\section*{Ground state of a polar rotor in collinear static and laser fields}

\subsection*{Problem}

A molecule of the OCS type is modelled as a rigid, polar, linear rotor without spin. Its parameters are assumed round values, so the numerical results belong to the model. The rotational constant $B$, an energy, is given by $B/h=6$~GHz. The dipole moment along the axis is $\mu=0.7$~debye, and the polarizability anisotropy $\Delta\alpha=\alpha_\parallel-\alpha_\perp$ is given by $\Delta\alpha/(4\pi\varepsilon_0)=4$~\AA$^3$.

The rotor is placed in a uniform field along $z$, the sum of a static part and a linearly polarized laser wave:
\begin{equation}
\mathcal{E}(t)=\mathcal{E}_s+\mathcal{E}_L\cos\omega_L t .
\end{equation}
The laser is nonresonant, the same polarizability is taken for both parts, and the Hamiltonian is replaced by its average over an optical cycle. Let $\theta$ be the angle between the dipole and the $z$ axis, and $\mathbf{J}$ the angular momentum in units of $\hbar$.

\begin{enumerate}
\item[(a)] Reduce the Hamiltonian to
\begin{equation}
\frac{H}{B}=\mathbf{J}^2-w\cos\theta-D\cos^2\theta ,
\label{eq:H}
\end{equation}
and find the static field and the laser intensity that give $w=6$ and $D=9$.
\item[(b)] Show that a finite set of eigenstates follows algebraically when $k=w/(2\sqrt{D})$ is a positive integer.
\item[(c)] For the given $w$ and $D$, find the ground state, its energy, its orientation $\langle\cos\theta\rangle$ and its alignment $\langle\cos^2\theta\rangle$. Compare the orientation with that obtained when the laser is off.
\item[(d)] Show that integer $k$ locates avoided crossings in the limit of large $D$. At $D=9$, examine the gap between the first two excited levels with $J_z=0$ near $k=1$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Hamiltonian and field strengths.}
The permanent and induced dipoles have the energy
\begin{equation}
V=-\mu\mathcal{E}\cos\theta-\tfrac12\mathcal{E}^2\left(\alpha_\perp+\Delta\alpha\cos^2\theta\right).
\end{equation}
The cycle averages of $\mathcal{E}$ and $\mathcal{E}^2$ are $\mathcal{E}_s$ and $\mathcal{E}_s^2+\mathcal{E}_L^2/2$. The term in $\alpha_\perp$ is independent of angle and is absorbed in the zero of energy. Adding $B\mathbf{J}^2$ and introducing the intensity $I=\varepsilon_0c\,\mathcal{E}_L^2/2$ gives Eq.~\eqref{eq:H} with
\begin{equation}
w=\frac{\mu\mathcal{E}_s}{B},\qquad
D=\frac{\Delta\alpha}{2B}\left(\mathcal{E}_s^2+\frac{I}{\varepsilon_0c}\right).
\label{eq:wD}
\end{equation}
In SI units, $B=3.98 \times 10^{-24}\ \mathrm{J}$, $\mu=2.33 \times 10^{-30}\ \mathrm{C\,m}$ and $\Delta\alpha=4.45 \times 10^{-40}\ \mathrm{C\,m^2/V}$. The static field is therefore
\begin{equation}
\mathcal{E}_s=\frac{wB}{\mu}=1.02 \times 10^{7}\ \mathrm{V/m}=102\ \mathrm{kV/cm}.
\end{equation}
This field contributes $D_s=\Delta\alpha\,\mathcal{E}_s^2/(2B)=0.00584$ to $D$, and the laser supplies the rest:
\begin{equation}
I=\frac{2\varepsilon_0cB}{\Delta\alpha}\,(D-D_s)=4.27 \times 10^{10}\ \mathrm{W/cm^2}.
\end{equation}

\paragraph{(b) Algebraic solutions.}
The Hamiltonian commutes with $J_z$, whose eigenvalue we call $M$. Put $m=|M|$, $x=\cos\theta$, $\beta=\sqrt{D}>0$ and $\lambda=E/B$, so that $w=2k\beta$. For $\psi=u(x)e^{iM\phi}$, with $\phi$ the azimuth, the Schr\"odinger equation is
\begin{equation}
-\frac{d}{dx}\left[(1-x^2)\frac{du}{dx}\right]
+\left[\frac{m^2}{1-x^2}-2k\beta x-\beta^2x^2\right]u=\lambda u .
\label{eq:u}
\end{equation}
Substitute
\begin{equation}
u=(1-x^2)^{m/2}e^{\beta x}P(x).
\end{equation}
The first factor removes the singular term, and the second cancels the term $-\beta^2x^2$. What remains is $\mathcal{L}P=\lambda P$, where
\begin{equation}
\begin{split}
\mathcal{L}P={}&-(1-x^2)P''+\left[2(m+1)x-2\beta(1-x^2)\right]P'\\
&+\left[m(m+1)-\beta^2+2\beta(m+1-k)x\right]P .
\end{split}
\end{equation}
On a power of $x$ this operator gives
\begin{equation}
\begin{split}
\mathcal{L}x^n={}&2\beta(n+m+1-k)\,x^{n+1}+\left[(n+m)(n+m+1)-\beta^2\right]x^n\\
&-2\beta n\,x^{n-1}-n(n-1)\,x^{n-2}.
\end{split}
\label{eq:power}
\end{equation}
A polynomial solution of degree $N$ requires the coefficient of $x^{N+1}$ to vanish, that is,
\begin{equation}
k=N+m+1 .
\label{eq:k}
\end{equation}
Conversely, under this condition $\mathcal{L}$ maps the polynomials of degree at most $N$ into themselves. Since $H$ is Hermitian, $\mathcal{L}$ is symmetric with respect to the weight $(1-x^2)^me^{2\beta x}$ and has $N+1$ independent eigenfunctions in that space. For a positive integer $k$, each $M$ with $m<k$ thus has $k-m$ states that follow from a finite matrix. This property is called quasi-solvability.

For $k=2$ and $M=0$, Eq.~\eqref{eq:power} gives $\mathcal{L}1=-\beta^2-2\beta x$ and $\mathcal{L}x=-2\beta+(2-\beta^2)x$. The two eigenvalues are
\begin{equation}
\lambda=1-\beta^2\mp\sqrt{1+4\beta^2},
\end{equation}
which at $D=9$ are $-14.083$ and $-1.917$.

\paragraph{(c) The ground state.}
The given fields have $\beta=3$ and $k=1$, so Eq.~\eqref{eq:k} requires $N=m=0$. Equation~\eqref{eq:power} reduces to $\mathcal{L}1=-\beta^2$. With $2\beta=w$ and
\begin{equation}
Z(w)=\int_{-1}^{1}e^{wx}\,dx=\frac{2\sinh w}{w},
\end{equation}
the normalized eigenfunction and its energy are
\begin{equation}
\psi_0=\sqrt{\frac{w}{4\pi\sinh w}}\;e^{\sqrt{D}\cos\theta},\qquad E_0=-DB .
\label{eq:ground}
\end{equation}
To prove that no level lies lower, write an arbitrary state as $\psi=f\psi_0$, which is possible because $\psi_0$ has no zeros. On the unit sphere $\mathbf{J}^2=-\nabla^2$, and an integration by parts gives
\begin{equation}
\int\psi^*\left(\frac{H}{B}+D\right)\psi\,d\Omega=\int\psi_0^2\,|\nabla f|^2\,d\Omega\ge0 .
\end{equation}
Equality requires constant $f$. Hence $\psi_0$ is the exact, nondegenerate ground state of Eq.~\eqref{eq:H} whenever $w=2\sqrt{D}$. For the model,
\begin{equation}
E_0=-3.58 \times 10^{-23}\ \mathrm{J},\qquad E_0/h=-54\ \mathrm{GHz}.
\end{equation}

The probability density in $x$ is $e^{wx}/Z$, so its moments follow by differentiating $Z$:
\begin{equation}
\langle\cos\theta\rangle=\frac{Z'}{Z}=\coth w-\frac1w=0.833,
\label{eq:orient}
\end{equation}
\begin{equation}
\langle\cos^2\theta\rangle=\frac{Z''}{Z}=1-\frac{2}{w}\langle\cos\theta\rangle=0.722.
\end{equation}
The mean dipole along the field is $\mu\langle\cos\theta\rangle=0.583$~debye. Integrating the density over $-1\le x<0$ gives the probability that the dipole points into the backward hemisphere, $1/(e^w+1)=0.00247$.

With the laser off, $D=D_s$, and we diagonalize Eq.~\eqref{eq:H} in the spherical harmonics $|J,0\rangle$ with $J<20$. In this basis $\mathbf{J}^2$ is diagonal with entries $J(J+1)$. The symmetric matrix of $\cos\theta$ connects neighbouring values of $J$,
\begin{equation}
\langle J+1,0|\cos\theta|J,0\rangle=\frac{J+1}{\sqrt{(2J+1)(2J+3)}},
\end{equation}
and its square is used for $\cos^2\theta$. The Hellmann--Feynman theorem, $\langle\cos\theta\rangle=-\partial\lambda/\partial w$ at fixed $D$, is evaluated by a central difference of the lowest eigenvalue. At $D=9$ this procedure reproduces the energy in Eq.~\eqref{eq:ground} and the orientation in Eq.~\eqref{eq:orient}. At $D=D_s$ it gives $\langle\cos\theta\rangle=0.709$. The laser therefore raises the orientation from $0.709$ to $0.833$, although its own potential is even in $\cos\theta$.

\paragraph{(d) Avoided crossings.}
For $k<\beta$ the potential has a forward well at $\theta=0$ and a backward well at $\theta=\pi$. Let $\rho$ be the angular distance from the respective pole, with the upper sign referring to the forward well. Then
\begin{equation}
-w\cos\theta-D\cos^2\theta=-\beta^2\mp2k\beta+(\beta^2\pm k\beta)\rho^2+O(\beta^2\rho^4).
\end{equation}
Take $\beta\to\infty$ at fixed $k$ and fixed quantum numbers. The states then have $\rho^2$ of order $1/\beta$, so the term $k\beta\rho^2$, the quartic term and the curvature of the sphere each contribute at order $\beta^0$. To order $\beta$, each well is a two-dimensional oscillator $-\nabla^2+\beta^2\rho^2$, and its levels are
\begin{equation}
\lambda_\pm=-\beta^2\mp2k\beta+2\beta\,(2n_\pm+m+1)+O(1),\qquad n_\pm=0,1,2,\dots
\end{equation}
Forward and backward levels of the same $M$ coincide to this order when
\begin{equation}
n_+-n_-=k .
\end{equation}
At a positive integer $k$ the lowest $k$ forward levels have no partner, and the higher ones pair with backward levels.

The paired levels cannot cross. For two solutions of Eq.~\eqref{eq:u} with the same $\lambda$, the quantity $(1-x^2)(u_1u_2'-u_2u_1')$ is constant. It vanishes at $x=\pm1$ for regular solutions, so the two are proportional and the spectrum at fixed $M$ is nondegenerate. The coincidences at integer $k$ are therefore avoided crossings.

For $k=1$ the lowest pair is $n_+=1$, $n_-=0$, which for $M=0$ corresponds to the first two excited levels, $\lambda_1$ and $\lambda_2$. The diagonalization of part (c) gives the following levels and gaps $\Delta=\lambda_2-\lambda_1$ at $D=9$:
\begin{center}
\begin{tabular}{cccccc}
\hline
$k$ & $w$ & $\lambda_0$ & $\lambda_1$ & $\lambda_2$ & $\Delta$\\
\hline
$3/4$ & $4.5$ & $-7.757$ & $-0.906$ & $1.830$ & $2.735$\\
$1$ & $6.0$ & $-9.000$ & $-0.269$ & $1.822$ & $2.091$\\
$5/4$ & $7.5$ & $-10.256$ & $-0.241$ & $2.287$ & $2.528$\\
\hline
\end{tabular}
\end{center}
The gap at $k=1$, $B\Delta/h=12.5$~GHz, is the smallest of the three. A central difference at that point gives $d\Delta/dk=-0.58$, which is negative, so the gap has a local minimum between $k=1$ and $k=5/4$. Thus a positive integer $k$ gives algebraic states at any $D>0$ and locates the avoided crossings in the limit of large $D$, while at $D=9$ the closest approach of this pair is displaced above $k=1$.

The gap $\Delta$ between the first two excited levels with $M=0$ is plotted against $k$ for $D=9$ and for two stronger laser fields, $D=16$ and $D=25$. As $D$ grows, the avoided crossing sharpens: the smallest gap shrinks without closing, and its position moves toward $k=1$.

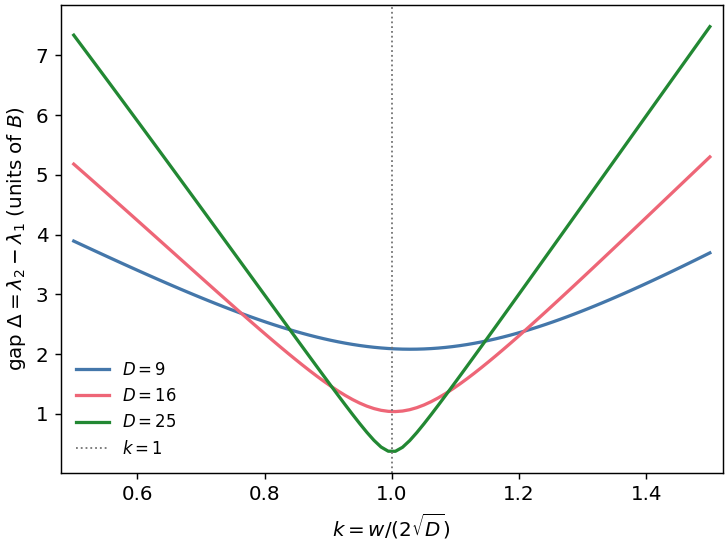

